# Centroid of the inversion charge in a wide fin: limits and scaling

## 1. Model and conventions

A silicon fin of width $W$ has two parallel (110) sidewalls under a common gate. The coordinate $z$ runs from one wall into the silicon, $q>0$ is the elementary charge, and $\varepsilon$ is the permittivity of the silicon in SI units. Sheet densities are counted per sidewall: $n$ for the inversion electrons and $N_{\rm dep}=N_AW/2$ for a uniform acceptor density $N_A$. The results rest on four premises.

1. The electrons obey the effective-mass equation, with mass $m_z$ normal to the wall, in their mean electrostatic field (Hartree approximation, no image force). The walls are flat, unbounded and impenetrable.
2. The temperature is zero, and the electrons occupy one subband, the lowest, in each of $g$ equivalent valleys.
3. The acceptors are ionised throughout the fin and there are no holes, so $N_{\rm dep}$ is independent of $n$. By symmetry the field vanishes at the mid-plane.
4. The fin is wide, meaning $W\to\infty$ at fixed $N_{\rm dep}$. Section 7 lifts this premise.

For a real normalised envelope $\psi(z)$, the fraction of electrons beyond $z$ and the centroid are

$$Q(z)=\int_z^\infty\psi^2\,dz',\qquad z_c=\int_0^\infty z\,\psi^2\,dz=\int_0^\infty Q\,dz .$$

Gauss's law gives a field of magnitude $q(N_{\rm dep}+nQ)/\varepsilon$, with energy density $q^2(N_{\rm dep}+nQ)^2/2\varepsilon$. Drop the term in $N_{\rm dep}^2$, which does not depend on $\psi$, integrate, divide by $n$ and add the kinetic energy of confinement. The energy per electron to be minimised is

$$E=\frac{\hbar^2}{2m_z}\int_0^\infty\psi'^2\,dz+\frac{q^2}{\varepsilon}\left[N_{\rm dep}\int_0^\infty Q\,dz+\frac n2\int_0^\infty Q^2\,dz\right].\tag{1}$$

The in-plane kinetic energy and the field energy in the oxide are fixed by the sheet densities and do not affect the minimum.

## 2. What dimensions decide

> **Predict.** Can units alone fix the power of $n$ in $z_c$?

They cannot. The constants form a length, the effective Bohr radius

$$a=\frac{4\pi\varepsilon\hbar^2}{m_zq^2},$$

and units allow $z_c/a$ to be any function of the two pure numbers $na^2$ and $N_{\rm dep}/n$.

Equation (1) says more, because the charge enters it through the forces $q^2n/\varepsilon$ and $q^2N_{\rm dep}/\varepsilon$. A layer of thickness $\ell$ costs a kinetic energy of order $\hbar^2/m_z\ell^2$ and an electrostatic energy of order $q^2n\ell/\varepsilon$. These are equal for

$$\ell=\left(\frac{\varepsilon\hbar^2}{m_zq^2n}\right)^{1/3}=\left(\frac{a}{4\pi n}\right)^{1/3}.$$

With $z$ in units of $\ell$ and $E$ in units of $\hbar^2/m_z\ell^2$, the single parameter left in (1) is $N_{\rm dep}/n$. Hence

$$z_c=\ell\,f(N_{\rm dep}/n).$$

This form holds for the minimum over all envelopes, and also over any trial family closed under stretching. At $N_{\rm dep}=0$ the power $n^{-1/3}$ therefore follows from scaling, and the trial function supplies the prefactor.

## 3. The variational centroid

Take the Fang–Howard envelope, which vanishes at the wall:

$$\psi=\sqrt{\frac{b^3}{2}}\;z\,e^{-bz/2},\qquad Q=e^{-bz}\left(1+bz+\frac{b^2z^2}{2}\right).$$

Its kinetic energy is $\hbar^2b^2/8m_z$, its centroid is $z_c=3/b$, and its second moment is $\langle z^2\rangle=12/b^2$.

> **Predict.** Does an inversion electron compress the layer as strongly as an ionised acceptor does?

It compresses less, because $Q^2\le Q$ and because its term in (1) carries a factor $1/2$. With $u=bz$,

$$\int_0^\infty Q^2dz=\frac1b\int_0^\infty e^{-2u}\left(1+2u+2u^2+u^3+\frac{u^4}{4}\right)du=\frac{33}{16b}=\frac{11}{16}z_c .$$

The relative weight of an electron is thus $11/32$, and

$$E(b)=\frac{\hbar^2b^2}{8m_z}+\frac{3q^2N^*}{\varepsilon b},\qquad N^*=N_{\rm dep}+\frac{11}{32}n .$$

Setting $dE/db=0$ gives the minimum:

$$b^3=\frac{12m_zq^2}{\varepsilon\hbar^2}\left(N_{\rm dep}+\frac{11}{32}n\right),\qquad z_c=\frac3b=\left(\frac{9a}{16\pi N^*}\right)^{1/3}.\tag{2}$$

There the kinetic term is half the electrostatic term, so $E=\tfrac32\,q^2N^*z_c/\varepsilon$.

## 4. Low and high electron density

> **Predict.** At what ratio $n/N_{\rm dep}$ does the centroid change from one regime to the other?

The two parts of $N^*$ are equal at $n_\times=32N_{\rm dep}/11$. Define

$$x=\frac{n}{n_\times},\qquad z_d=\left(\frac{9a}{16\pi N_{\rm dep}}\right)^{1/3},\qquad z_n=\left(\frac{18a}{11\pi n}\right)^{1/3}.$$

Then (2) reads $z_c=z_d(1+x)^{-1/3}=z_n(1+1/x)^{-1/3}$, and the binomial series gives both regimes:

$$z_c=z_d\left(1-\frac x3+\frac{2x^2}{9}-\dots\right)\quad(x\ll1),$$

$$z_c=z_n\left(1-\frac1{3x}+\frac{2}{9x^2}-\dots\right)\quad(x\gg1).$$

At low density the acceptors set the thickness. At high density the electrons set it, and $z_c$ falls as $n^{-1/3}$. The asymptotes $z_d$ and $z_n$ cross at $x=1$, where $z_c$ is $2^{-1/3}$ times their common value.

The local exponent is

$$p=\frac{d\ln z_c}{d\ln n}=-\frac{x}{3(1+x)},$$

which is $-1/6$ at the crossover. For $z_c$ to lie within a fraction $\tau$ of $z_n$, the density must satisfy $x\ge[(1-\tau)^{-3}-1]^{-1}$. A tolerance of 5% requires $n$ to be at least 17.5 times $N_{\rm dep}$.

> **Predict.** As $x\to0$, does the trial centroid lie above or below that of the unrestricted minimum of (1)?

In this limit the potential is linear, with force $F=q^2N_{\rm dep}/\varepsilon$. Its ground state is an Airy function of energy $\xi(\hbar^2F^2/2m_z)^{1/3}$, where $-\xi$ is the first zero of ${\rm Ai}$ and $\xi$ = 2.338. The virial theorem gives $E=\tfrac32Fz_c$, the same relation that the trial function obeys. The variational upper bound on the energy is therefore an upper bound on the centroid in this limit. The ratio of the trial centroid to the Airy centroid is $(3/2\xi)(9/2)^{1/3}$ = 1.059.

## 5. The mass at a (110) wall

Model the conduction band by six ellipsoidal valleys along the cubic axes, with assumed masses $m_l$ = 0.9 $m_e$ and $m_t$ = 0.2 $m_e$, where $m_e$ is the free-electron mass. All lengths, densities and capacitances computed from these masses belong to this model.

The quantity $1/m_z$ is the component of the inverse mass tensor along the wall normal. The two valleys on the [001] axis have $m_z=m_t$. The other four have their axes at half a right angle to the normal, so

$$\frac1{m_z}=\frac12\left(\frac1{m_l}+\frac1{m_t}\right).$$

Since $E\propto m_z^{-1/3}$, these four heavier valleys lie lowest and $g=4$. A $z$-dependent phase factor removes the mixed terms of the tensor. It leaves an in-plane density-of-states mass $m_d$ that satisfies $m_zm_d^2=m_lm_t^2$.

> **Predict.** Can a very large $m_l$ press the charge arbitrarily close to a (110) wall?

It cannot. With $r=m_t/m_l$, equation (2) gives

$$\frac{z_c}{z_c(m_z=m_t)}=\left(\frac{1+r}{2}\right)^{1/3}.$$

Near isotropy this is $1-(1-r)/6+\dots$, and for $r\ll1$ it is $2^{-1/3}(1+r/3+\dots)$. The centroid saturates because $m_z$ tends to $2m_t$.

The assumed masses give $m_z$ = 0.327 $m_e$ and $m_d$ = 0.332 $m_e$. With the compiled relative permittivity of silicon, 11.7 (Ioffe Institute, 300 K), the length $a$ is 1.89 nm.

## 6. From centroid to gate capacitance

Measure energies from the conduction-band edge at the wall. An electron then has potential energy $U(z)=(q^2/\varepsilon)\int_0^z(N_{\rm dep}+nQ)\,dz'$, with mean value $(q^2z_c/\varepsilon)(N_{\rm dep}+11n/16)$. Adding the kinetic energy $q^2N^*z_c/2\varepsilon$ gives the subband energy

$$E_0=\frac{3q^2z_c}{2\varepsilon}\left(N_{\rm dep}+\frac{55}{96}n\right).$$

With spin degeneracy included, the Fermi level lies $\pi\hbar^2n/gm_d$ above $E_0$. Take a metal gate on a charge-free oxide of thickness $t_{\rm ox}$ and permittivity $\varepsilon_{\rm ox}$. The gate voltage relative to the electron reservoir obeys

$$qV_G=\text{const}+\frac{q^2t_{\rm ox}}{\varepsilon_{\rm ox}}(n+N_{\rm dep})+E_0+\frac{\pi\hbar^2n}{gm_d}.$$

> **Predict.** The rise of $E_0$ with $n$ acts as a layer of silicon in series with the oxide. Is its thickness $z_c$?

It is smaller. Differentiate, using $dz_c/dn=p\,z_c/n$. The capacitance per unit sidewall area, $C=q\,dn/dV_G$, satisfies

$$\frac1C=\frac{t_{\rm ox}}{\varepsilon_{\rm ox}}+\frac{z_E+z_Q}{\varepsilon},\qquad z_E=\frac{11}{96}\,\frac{6+5x}{1+x}\,z_c,\qquad z_Q=\frac{a\,m_z}{4gm_d}.$$

Here $z_E=(\varepsilon/q^2)\,dE_0/dn$, and $z_Q$ comes from filling the subband. The ratio $z_E/z_c$ falls from $11/16$ to $55/96$ as $x$ grows, with the limits

$$z_E=\frac{11}{16}z_d\left(1-\frac x2+\dots\right),\qquad z_E=\frac{55}{96}z_n\left(1-\frac{2}{15x}+\dots\right).$$

The oxide has its own crossover, at $t_\times=(\varepsilon_{\rm ox}/\varepsilon)(z_E+z_Q)$. With $C_{\rm ox}=\varepsilon_{\rm ox}/t_{\rm ox}$, one has $C/C_{\rm ox}=1/(1+t_\times/t_{\rm ox})$. A thick oxide gives $C=C_{\rm ox}(1-t_\times/t_{\rm ox}+\dots)$, and a thin one gives $C=(\varepsilon_{\rm ox}/t_\times)(1-t_{\rm ox}/t_\times+\dots)$.

For numbers take $W$ = 40 nm, $N_A$ = 5.0 × 10¹⁷ cm⁻³ and $t_{\rm ox}$ = 1 nm, with an assumed relative oxide permittivity of 4. Then $N_{\rm dep}$ = 1.00 × 10¹² cm⁻², $n_\times$ = 2.91 × 10¹² cm⁻², $z_d$ = 3.24 nm and $z_Q$ = 0.117 nm. The wide-fin formulas give:

| $n$ (cm⁻²) | $x$ | $z_c$ (nm) | $p$ | $z_E$ (nm) | $C/C_{\rm ox}$ |
|---|---|---|---|---|---|
| 1.0 × 10¹¹ | 0.0344 | 3.20 | −0.0111 | 2.19 | 0.559 |
| 1.0 × 10¹² | 0.344 | 2.93 | −0.0853 | 1.93 | 0.588 |
| 3.0 × 10¹² | 1.03 | 2.55 | −0.169 | 1.61 | 0.629 |
| 1.0 × 10¹³ | 3.44 | 1.97 | −0.258 | 1.18 | 0.693 |

Across the table the centroid shrinks by a factor of 1.62, whereas a pure $n^{-1/3}$ law would give 4.64. In the last row $t_\times$ is 0.443 nm, so the oxide is the larger part of $1/C$.

The wide-fin centroid (2) is compared in the figure with its two asymptotes, $z_d$ and $z_n$, as $n$ varies at fixed $N_{\rm dep}$ = 1.00 × 10¹² cm⁻² and $a$ = 1.89 nm. It lies below both and bends gradually from one to the other around $n_\times$, where they cross. It comes within 5% of the $n^{-1/3}$ line only above 1.75 × 10¹³ cm⁻², beyond the last row of the table.

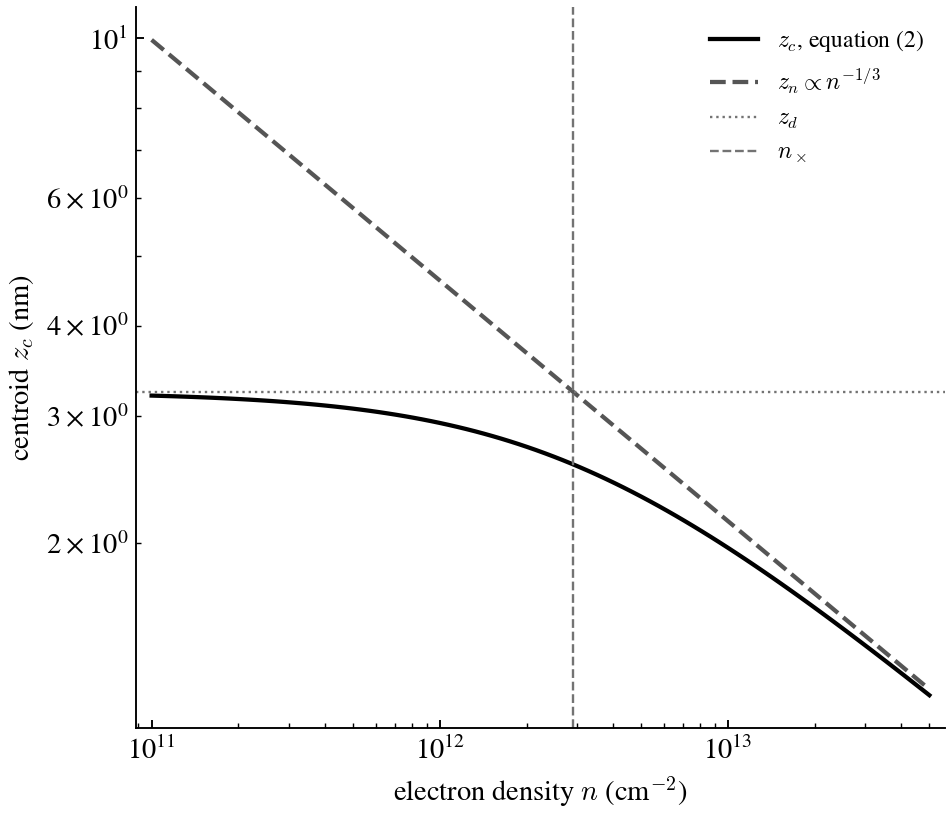

## 7. Wide and narrow fins

Write $z_\infty$ for the centroid (2), and vary $W$ at fixed $n$ and $N_{\rm dep}$.

> **Predict.** In a wide doped fin, is the leading correction exponential in $W$ or a power of $1/W$?

The fraction of the trial density beyond the mid-plane is $Q(W/2)=e^{-u}(1+u+u^2/2)$, with $u=3W/2z_\infty$. It is largest as $n\to0$, where it equals 1.7 × 10⁻⁶ for the fin above. It falls faster than any power of $z_\infty/W$, so the integrals may still run to infinity in an expansion in that ratio.

The acceptors supply a power. Their sheet density between $z$ and the mid-plane is $N_{\rm dep}(1-2z/W)$, which adds $-q^2N_{\rm dep}\langle z^2\rangle/\varepsilon W$ to (1). With $y=bz_\infty/3$,

$$\frac{E}{q^2N^*z_\infty/\varepsilon}=\frac{y^2}{2}+\frac1y-\frac{\eta}{y^2},\qquad\eta=\frac{4z_\infty}{3W(1+x)}.$$

The local minimum near $y=1$ obeys $y^3=1-2\eta/y$, so $y=1-2\eta/3$ to first order and

$$z_c=z_\infty\left[1+\frac{8z_\infty}{9W(1+x)}+\dots\right].$$

This term raises the centroid by 6.9% in the first row of the table and by 0.99% in the last.

> **Predict.** What replaces $n^{-1/3}$ as $W\to0$?

The kinetic energy grows as $W^{-2}$ while the electrostatic energy shrinks as $W$. The envelope tends to the box state $\sqrt{2/W}\sin\pi s$, with $s=z/W$, and this one subband holds the electrons of both walls. Define $z_c$ as the mean distance to the nearer wall. Its limit is independent of $n$:

$$z_c\to4W\int_0^{1/2}s\sin^2\pi s\,ds=\lambda W,\qquad\lambda=\frac14+\frac1{\pi^2}.$$

For the leading correction, Poisson's equation with the box density gives

$$U=\frac{q^2W}{\varepsilon}\left[(N_{\rm dep}+n)(s-s^2)+\frac{n}{\pi^2}\sin^2\pi s\right].$$

This couples the ground state to the states $\sqrt{2/W}\sin[(2j+1)\pi s]$, $j\ge1$, which lie higher by $\Delta_j=2\pi^2\hbar^2j(j+1)/m_zW^2$. The matrix elements of $U$ and of the distance to the nearer wall are

$$U_j=-\frac{q^2W}{\pi^2\varepsilon}\left[\frac{(N_{\rm dep}+n)(2j+1)}{2j^2(j+1)^2}+\frac n4\delta_{j1}\right],\qquad D_j=-\frac{W\sigma_j}{\pi^2},$$

with $\sigma_j=1/j^2$ for odd $j$ and $\sigma_j=-1/(j+1)^2$ for even $j$. First-order perturbation theory shifts the centroid by $-2\sum_jD_jU_j/\Delta_j$, so

$$z_c=W\left\{\lambda-\frac{4W^3}{\pi^5a}\left[SN_{\rm dep}+\left(S+\frac18\right)n\right]+\dots\right\},\qquad S=\sum_{j=1}^\infty\frac{\sigma_j(2j+1)}{2j^3(j+1)^3}.$$

The sum is $S$ = 0.1864, so both kinds of charge draw the electrons toward the walls.

The leading narrow and wide forms cross at $W_\times=z_\infty/\lambda$, which is 2.85 times $z_\infty$. For the sheet densities above, $W_\times$ falls from 9.21 nm at $n\to0$ to 5.60 nm in the last row. The fin of the example is on the wide side throughout.

## 8. Where the one-third law begins

> **Predict.** At fixed doping $N_A$, does a wider fin reach $z_c\propto n^{-1/3}$ at a lower density?

Two conditions compete. The electrons must outweigh the acceptors, $x\gg1$, and the layer must be thin compared with the fin, $z_n\ll\lambda W$. As conditions on the density these are

$$n\gg n_\times=\frac{16}{11}N_AW,\qquad n\gg n_W=\frac{18a}{11\pi\lambda^3W^3}.$$

Widening the fin raises the first threshold and lowers the second. In the example $n_W$ = 3.55 × 10¹⁰ cm⁻² lies below $n_\times$, so the depletion charge sets the onset. The larger of the two thresholds is least where they are equal, at

$$W_*=\left(\frac{9a}{8\pi\lambda^3N_A}\right)^{1/4}.$$

For the model at the chosen doping, $W_*$ = 13.3 nm and the common threshold is 9.67 × 10¹¹ cm⁻². Below this width, confinement by the two walls sets the onset of the $n^{-1/3}$ law, and above it the depletion charge does.